\section*{Shadow behind one atom: setting up}

I take a uniform, parallel, nonrelativistic beam of ions (charge number $Z_1$, kinetic energy $E$) moving along an atomic row. The first nucleus (charge number $Z_2$) is fixed, and I want the flux a distance $d$ behind it, at radius $r$ from the row axis. The flux $f$ is normalised to the incident flux. I use SI units, and logarithms are natural.

In a bare Coulomb potential the orbit depends on charge and energy through one length,
\begin{equation}
\kappa=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0E}.
\end{equation}
Dimensional analysis therefore gives $f=F(r/d,\kappa/d)$. The ion mass drops out.

For impact parameter $b$, let $\rho$ be the distance from the nucleus and $\phi$ the polar angle measured from the side the ion comes from. Binet's equation is
\begin{equation}
\frac{d^2}{d\phi^2}\frac1\rho+\frac1\rho=-\frac{\kappa}{2b^2}.
\end{equation}
With $1/\rho=0$ and slope $1/b$ at $\phi=0$, its solution is
\begin{equation}
\frac1\rho=\frac{\sin\phi}{b}-\frac{\kappa(1-\cos\phi)}{2b^2}.
\end{equation}
I multiply by $b^2\rho$ and set $r=\rho\sin\phi$, $d=-\rho\cos\phi$:
\begin{equation}
b^2-br+\frac{\kappa}{2}(\rho+d)=0,\qquad \rho=\sqrt{r^2+d^2}.
\end{equation}

\section*{Small and large $\kappa/d$}

A point is reached if this quadratic has real roots $b$, so $r^2\ge2\kappa(\rho+d)$. Since $r^2=(\rho-d)(\rho+d)$, the condition is $\rho\ge d+2\kappa$. The shadow edge is a paraboloid,
\begin{equation}
R_{\rm C}=2\sqrt{\kappa(d+\kappa)}.
\end{equation}
Its two regimes are
\begin{equation}
R_{\rm C}\simeq2\sqrt{\kappa d}\left(1+\frac{\kappa}{2d}\right)\ (\kappa\ll d),\qquad
R_{\rm C}\simeq2\kappa\left(1+\frac{d}{2\kappa}\right)\ (\kappa\gg d).
\end{equation}
The leading terms meet at $\kappa=d$. From here on I work at small angles, $\kappa\ll d$ and $r\ll d$, and write
\begin{equation}
R_c=2\sqrt{\kappa d}=2\sqrt{\frac{Z_1Z_2e^2d}{4\pi\varepsilon_0E}}.
\end{equation}
Quadrupling $E$ halves $R_c$; quadrupling $d$, $Z_1$ or $Z_2$ doubles it.

\section*{Flux outside the edge}

At small angles $\rho+d\to2d$, and the quadratic becomes $r=b+R_c^2/(4b)$. Two impact parameters feed each $r>R_c$:
\begin{equation}
b_\pm=\frac{r\pm q}{2},\qquad q=\sqrt{r^2-R_c^2}.
\end{equation}
Conservation of ions in each ring gives $f=\sum_\pm(b_\pm/r)\,|db_\pm/dr|$. Because $db_\pm/dr=(1\pm r/q)/2$ and $r>q$, the inner branch has a negative slope. The sum is
\begin{equation}
f(r)=\frac12\left(\frac rq+\frac qr\right)\quad(r>R_c),\qquad f=0\quad(r<R_c).
\end{equation}
One group, $r/R_c$, now remains. Near the edge I put $r=R_c(1+\epsilon)$; far away I expand in $R_c/r$:
\begin{equation}
f\simeq\frac{1}{2\sqrt{2\epsilon}}\left(1+\frac{11}{4}\epsilon\right)\ (\epsilon\ll1),\qquad
f\simeq1+\frac{R_c^4}{8r^4}\ (r\gg R_c).
\end{equation}
The leading terms meet at $\epsilon=1/8$, where the full formula gives $f=$ 1.32.

The edge singularity is integrable. Since $d(rq)/dr=2rf$, the ions landing between $R_c$ and $R$ number $\pi Rq(R)$ per unit incident flux. Their excess over a uniform beam is
\begin{equation}
\pi\left[R\sqrt{R^2-R_c^2}-(R^2-R_c^2)\right]\longrightarrow\frac{\pi R_c^2}{2}\qquad(R/R_c\to\infty).
\end{equation}
So the enhancement returns half of the ions missing from the shadow. The long-range deflection carries the other half out through any large circle.

\section*{Thermal displacements}

The second nucleus samples $f$ at its own position. I assume independent, isotropic Gaussian displacements of both nuclei, with variance $u^2$ per axis, and keep the axial separation at $d$. Their relative transverse position then has variance $\sigma^2=2u^2$ per axis. The encounter probability, relative to an unshadowed atom, is
\begin{equation}
P=\int_{R_c}^{\infty}f(r)\,e^{-r^2/2\sigma^2}\frac{r\,dr}{\sigma^2}.
\end{equation}
The substitution $r=R_c\cosh t$ turns this into a Bessel integral:
\begin{equation}
P=z\,e^{-z}K_1(z),\qquad z=\frac{R_c^2}{4\sigma^2}=\frac{\kappa d}{2u^2}.
\end{equation}
The limits are
\begin{equation}
P\simeq1-z\ (z\ll1),\qquad
P\simeq\sqrt{\frac{\pi z}{2}}\,e^{-2z}\left(1+\frac{3}{8z}\right)\ (z\gg1).
\end{equation}
I place the crossover at $z=1$, where $P=$ 0.221.

For the temperature dependence I take a harmonic Debye crystal with atomic mass $M$ and Debye temperature $\Theta$:
\begin{equation}
u^2=\frac{3\hbar^2}{2Mk_B\Theta}\int_0^1y\coth\frac{y\Theta}{2T}\,dy.
\end{equation}
Its cold and hot regimes are
\begin{equation}
u^2\simeq\frac{3\hbar^2}{4Mk_B\Theta}\left(1+\frac{2\pi^2T^2}{3\Theta^2}\right),\qquad
u^2\simeq\frac{3\hbar^2T}{Mk_B\Theta^2}\left(1+\frac{\Theta^2}{36T^2}\right).
\end{equation}
The leading terms meet at $T=\Theta/4$. On the hot side $z\propto Z_1Z_2\,d\,M\Theta^2/(ET)$ to leading order.

\section*{Screening}

Now I replace the bare potential by a model with exponential screening, $V=(\kappa E/\rho)e^{-\rho/a}$. Integrating the transverse force along a straight path gives the deflection $\theta=(\kappa/a)K_1(b/a)$, so that
\begin{equation}
r=b+\frac{\kappa d}{a}K_1\!\left(\frac ba\right),\qquad \Lambda=\frac{\kappa d}{a^2}=\frac{R_c^2}{4a^2}.
\end{equation}
The new shadow radius $R_s$ is the minimum of $r$ over $b$. For $\Lambda\ll1$, I evaluate the first correction to $K_1$ at the old minimum $b=R_c/2$; the shift of the minimum itself enters at second order. With Euler's constant $\gamma$,
\begin{equation}
\frac{R_s}{R_c}\simeq1-\frac{\Lambda}{4}\left(\ln\frac{2}{\sqrt\Lambda}+\frac12-\gamma\right).
\end{equation}
For $\Lambda\gg1$ the minimum sits in the exponential tail, where $K_1$ and $-K_1'$ share the same leading form. Stationarity makes the deflection term approach $a$, and
\begin{equation}
R_s\simeq a\left[\ln\Lambda-\frac12\ln\frac{2\ln\Lambda}{\pi}+1\right].
\end{equation}
The square-root growth has become logarithmic. I place this crossover at $\Lambda=1$, or $R_c=2a$.

\section*{Numbers: He ions along a model Si $\langle110\rangle$ row}

My inputs are $E=$ 2 MeV, $Z_1=$ 2, $Z_2=$ 14, $M=$ 28.09 amu and $T=$ 300 K. For $\Theta$ I use the compiled value 645 K (Råsander 2015). The row spacing $d=$ 0.38 nm and screening length $a=$ 0.02 nm are assumed, so the results below belong to this model row.

\begin{itemize}
\item Coulomb length: $\kappa=$ 20.2 fm. Shadow radius: $R_c=$ 5.54 pm.
\item The wide-angle correction raises the radius by 26.5 parts per million.
\item Screening lowers it by 1.25 \% on direct minimisation; the small-$\Lambda$ formula gives 1.24 \%.
\item The Debye model gives $u=$ 6.48 pm, hence $z=$ 0.0913 and, for the bare Coulomb potential, $P=$ 0.901. The linear estimate $1-z$ is 0.909.
\end{itemize}

The three crossover conditions translate into energies at fixed $d$, $a$ and $u$:

\begin{center}
\begin{tabular}{lll}
Condition & Energy & Value \\
$\kappa d=2u^2$ & $E\kappa d/(2u^2)$ & 183 keV \\
$\kappa d=a^2$ & $E\kappa d/a^2$ & 38.3 keV \\
$\kappa=d$ (bare Coulomb) & $E\kappa/d$ & 106 eV
\end{tabular}
\end{center}

The product $E\kappa$ is independent of energy, so these values do not depend on the chosen beam energy. The chosen beam lies above all three. As I lower its energy, the thermal crossover comes first and the screening crossover second.

How well does the first atom shield the second as the beam energy falls? I plot the bare-Coulomb $P$ against $E$ for He ions on the model Si row at three temperatures, with $d=$ 0.38 nm and $\Theta=$ 645 K held fixed. Lower energy and a colder row both reduce $P$, which at 300 K has fallen to 0.221 at the thermal crossover; towards the screening crossover the curves serve only as a bare-Coulomb reference.

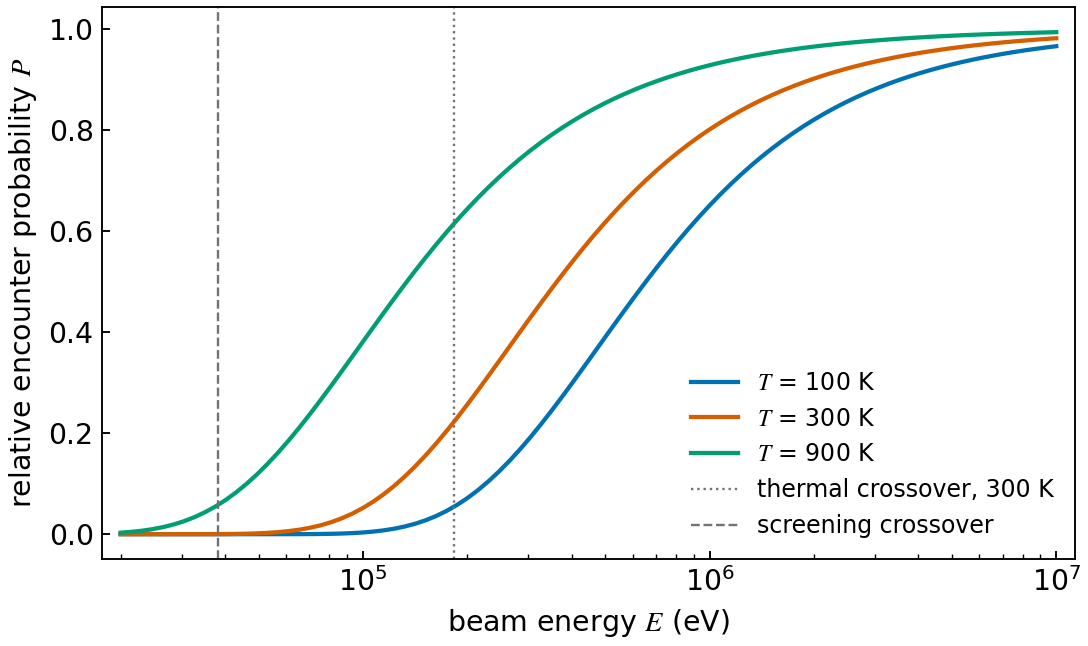

Deep shadowing with a Coulomb-shaped edge would need $2u^2\ll\kappa d\ll a^2$. The ends of that window differ by a factor $a^2/(2u^2)=$ 4.77. In the bare Coulomb model, at the chosen energy the second atom retains a fraction 0.901 of its unshadowed encounter probability, although the flux at the centre of the shadow is zero: thermal displacements carry the nucleus past the edge, into the enhanced flux.